# Tilted grains: the forced-current assumption in $\rho(\theta)$

The resistivity of a hexagonal or tetragonal metal along a direction at angle $\theta$ to the $c$ axis is

$$\rho(\theta)=\rho_a+(\rho_c-\rho_a)\cos^2\theta, \tag{1}$$

where $\rho_c$ is the resistivity along the axis and $\rho_a$ that in the basal plane. Equation (1) assumes that the current density is forced along the chosen direction throughout the sample. Here we drop that assumption for a single grain between two equipotential contacts, derive the first correction to its resistance, and evaluate it for a model of a tilted hcp Co grain.

## Premises and conventions

The grain is a rectangular bar with $-L/2\le x\le L/2$, $0\le y\le w$ and thickness $t$ along $z$. A steady current $I$ flows toward $+x$, and the four side faces are insulating. The $c$ axis lies along $\hat c=(\cos\theta,\sin\theta,0)$.

Ohm's law holds locally, $E_i=\sum_j\rho_{ij}J_j$, with a uniform, symmetric, positive tensor that is independent of the grain's size and has $\hat c$ as its symmetry axis. These premises exclude surface scattering and effects of a magnetic field or magnetization. Then $\rho_{ij}=\rho_a\delta_{ij}+(\rho_c-\rho_a)\hat c_i\hat c_j$, so

$$\rho_{xx}=\rho_a+(\rho_c-\rho_a)\cos^2\theta,\qquad \rho_{yy}=\rho_a+(\rho_c-\rho_a)\sin^2\theta,$$

$$\rho_{xy}=(\rho_c-\rho_a)\sin\theta\cos\theta .$$

Because $\rho_{xz}=\rho_{yz}=0$, the flow is two-dimensional. The determinant in the $xy$ plane is $\rho_{xx}\rho_{yy}-\rho_{xy}^2=\rho_a\rho_c$. We measure the coupling between $x$ and $y$ by

$$k=\frac{\rho_{xy}}{\sqrt{\rho_{xx}\rho_{yy}}},\qquad k^2=\frac{\rho_{xy}^2}{\rho_a\rho_c+\rho_{xy}^2}<1 .$$

The coupling vanishes for a bar along or across the $c$ axis, and $k^2$ is largest at $\theta=\pi/4$.

## Where the assumption enters

Setting $\mathbf J=(J,0,0)$ in Ohm's law gives

$$E_x=\rho_{xx}J,\qquad E_y=\rho_{xy}J .$$

The first relation is Eq. (1), and it assigns the bar the resistance

$$R_0=\frac{\rho(\theta)L}{wt}.$$

The second relation gives the transverse field needed to keep the current straight. Insulating side walls can sustain this field through their surface charge. It also makes the potential vary by $|\rho_{xy}|Jw$ across each end face.

Now cover both end faces with perfectly conducting contacts that have no interface resistance. Each face becomes an equipotential, so $E_y=0$ there, which requires $J_y/J_x=-\rho_{xy}/\rho_{yy}$. For $k\ne0$ the current therefore crosses the contacts obliquely, and the uniform straight flow no longer solves the problem.

## Letting the current choose its path

Current conservation is built in by a stream function $\psi$:

$$J_x=\frac{I}{t}\frac{\partial\psi}{\partial y},\qquad J_y=-\frac{I}{t}\frac{\partial\psi}{\partial x},$$

with $\psi=0$ on the wall $y=0$ and $\psi=1$ on the wall $y=w$. Introduce the scaled quantities

$$s=\sqrt{\frac{\rho_{xx}}{\rho_{yy}}},\quad X=\frac{sx}{w},\quad Y=\frac{y}{w},\quad \lambda=\frac{sL}{w},\quad R_*=\frac{\sqrt{\rho_{xx}\rho_{yy}}}{t},$$

so that $R_0=R_*\lambda$. Subscripts $X$ and $Y$ denote partial derivatives, and double integrals run over $|X|\le\lambda/2$, $0\le Y\le1$.

By Thomson's principle for a symmetric, positive resistivity tensor, the current between equipotential contacts minimizes the Joule heat $I^2R$ at fixed $I$. Thus

$$r(\lambda)\equiv\frac{R}{R_*}=\min_\psi\iint Q[\psi]\,dX\,dY,\qquad Q[\psi]=\psi_X^2+\psi_Y^2-2k\,\psi_X\psi_Y. \tag{2}$$

The Euler–Lagrange equation of (2) is $\nabla\times\mathbf E=0$. Leaving $\psi$ free on the ends gives the boundary condition $\psi_X=k\psi_Y$, which is $E_y=0$. The forced current is the trial function $\psi=Y$, for which the integral equals $\lambda$. Hence $R\le R_0$.

## The first correction

Write $\psi=Y+kv$, with $v=0$ on both walls. The term $2kv_Y$ integrates to zero, leaving

$$\iint Q\,dX\,dY=\lambda+k^2\iint\left(v_X^2+v_Y^2-2v_X\right)dX\,dY-2k^3\iint v_Xv_Y\,dX\,dY. \tag{3}$$

To leading order $v$ minimizes the $k^2$ term. It then obeys Laplace's equation with $v_X=1$ at $X=\pm\lambda/2$. The sine series $1=\sum_{n\ \mathrm{odd}}(4/n\pi)\sin n\pi Y$ fixes the solution:

$$v=\sum_{n\ \mathrm{odd}}\frac{4}{n^2\pi^2}\,\frac{\sinh n\pi X}{\cosh(n\pi\lambda/2)}\,\sin n\pi Y. \tag{4}$$

Green's identity gives $\iint(v_X^2+v_Y^2)\,dX\,dY=\iint v_X\,dX\,dY$. The coefficient of $k^2$ in (3) is therefore $-\iint v_X\,dX\,dY$, to which mode $n$ contributes $-16\tanh(n\pi\lambda/2)/(n\pi)^3$. Dividing by $\lambda$ gives the result

$$R=R_0\left[1-k^2f(\lambda)+O(k^4)\right],\qquad f(\lambda)=\frac{16}{\pi^3\lambda}\sum_{n\ \mathrm{odd}}\frac{\tanh(n\pi\lambda/2)}{n^3}. \tag{5}$$

Odd powers of $k$ are absent because mirroring the grain in $y$ reverses $k$ and leaves $R$ unchanged.

**Long grain.** For $\lambda\gg1$ the hyperbolic tangents approach 1 from below, so $f$ approaches $C/\lambda$ from below, where $C=14\zeta(3)/\pi^3$ ≈ 0.543 and $\zeta$ is the Riemann zeta function. The slowest mode of (4) decays away from each contact over a distance $w/(\pi s)$. To order $k^2$, the two ends together remove a length-independent resistance $Ck^2R_*$, equivalent to shortening the bar by

$$\Delta L=\frac{Ck^2w}{s}.$$

**Short grain.** For $\lambda\to0$, $f\to(8/\pi^2)\sum_{n\ \mathrm{odd}}n^{-2}=1$. The apparent resistivity $Rwt/L$ becomes

$$\rho_{xx}(1-k^2)=\left(\frac{\cos^2\theta}{\rho_c}+\frac{\sin^2\theta}{\rho_a}\right)^{-1}=\frac{1}{\sigma_{xx}},$$

where $\sigma$ is the inverse of the resistivity tensor. In this limit the contacts force the direction of the field, and the current follows.

## Bounding the remainder

The function (4) is odd in $X$, so it makes the $k^3$ term in (3) vanish. Used as a trial function, it gives $r(\lambda)\le\lambda[1-k^2f(\lambda)]$ for every $|k|<1$.

A bound from the other side follows from Dirichlet's principle, which minimizes the Joule heat at fixed voltage. Let $\phi$ be the potential divided by that voltage, equal to 0 on one contact and 1 on the other. Inverting the resistivity tensor and scaling as before gives

$$\frac1R=\frac{1}{R_*(1-k^2)}\min_\phi\iint Q[\phi]\,dX\,dY .$$

This is problem (2) with walls and contacts exchanged. The integral is unchanged by swapping $X$ and $Y$ or by rescaling both equally, so its minimum is $r(1/\lambda)$. Therefore

$$r(\lambda)\,r(1/\lambda)=1-k^2. \tag{6}$$

At order $k^2$, Eq. (6) requires $f(\lambda)+f(1/\lambda)=1$. Inserting the trial-function bound for $r(1/\lambda)$ into (6) then brackets the fractional reduction $\delta=1-R/R_0$:

$$k^2f\le\delta\le\frac{k^2f}{1-k^2(1-f)},\qquad f=f(\lambda). \tag{7}$$

The first correction thus misses at most a fraction $k^2$ of the full reduction. For $\lambda=1$, Eq. (6) gives the closed form $\delta=1-\sqrt{1-k^2}$.

## Size for an hcp Co grain tilted by 45°

We represent the grain by a model uniaxial metal with assumed resistivities $\rho_a$ = 6.0 × 10⁻⁸ Ω m and $\rho_c$ = 1.0 × 10⁻⁷ Ω m. Its assumed dimensions are $L$ = 100 nm, $w$ = 50 nm and $t$ = 50 nm. The numbers below belong to this model and are not measured properties of cobalt.

At this tilt $\rho_{xx}=\rho_{yy}=(\rho_a+\rho_c)/2$, so $s=1$, $\lambda=L/w$ and

$$k=\frac{\rho_c-\rho_a}{\rho_c+\rho_a}.$$

Exchanging $\rho_a$ and $\rho_c$ reverses $k$ and leaves the correction unchanged. The model has $k$ = 0.250 and $\rho(\theta)$ = 8.00 × 10⁻⁸ Ω m, so the forced-current resistance is $R_0$ = 3.200 Ω.

With $f$ = 0.270, Eq. (5) lowers the resistance by **1.69%**, to 3.146 Ω. By (7), the full reduction lies between this percentage and 1.77%. Changing the length at fixed cross-section gives:

| $L/w$ | $f$ | First correction $k^2f$ (%) | Upper bound on $\delta$ (%) |
|---|---|---|---|
| 0.2 | 0.891 | 5.57 | 5.61 |
| 0.5 | 0.730 | 4.56 | 4.64 |
| 1.0 | 0.500 | 3.12 | 3.23 |
| 5.0 | 0.109 | 0.678 | 0.718 |
| 20.0 | 0.0271 | 0.170 | 0.181 |

For $L=w$ the closed form gives $\delta$ = 3.18%, inside the bracket. In the short-grain limit the reduction reaches its ceiling, $k^2$ = 6.25%. In the long-grain limit the first correction amounts to 0.0543 Ω, or $\Delta L$ = 1.70 nm.

Since $f<C/\lambda$, Eq. (7) implies $\delta<Ck^2/[\lambda(1-k^2)]$. The resistance of the model grain is therefore within 1% of the value from Eq. (1) whenever $L$ exceeds 181 nm, or 3.62 widths.

The plot below shows the two sides of the bracket (7) against $L$ for the model grain, at fixed $w$ = 50 nm and $k$ = 0.250, with this tolerance and length marked. The full reduction lies in the narrow gap between the first correction and the upper bound. It falls from the short-grain ceiling $k^2$ toward a $1/L$ tail, and the two limiting forms of the first correction, $k^2$ and $Ck^2/\lambda$, meet at $\lambda=C$, or $L$ = 27 nm.

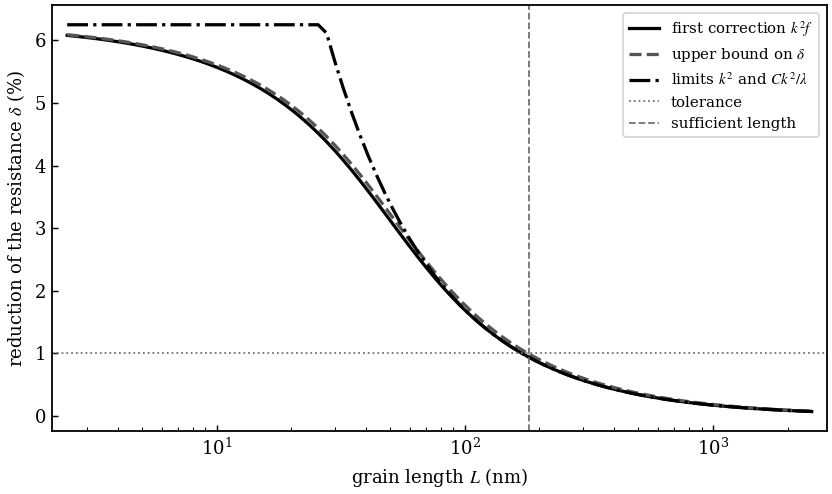

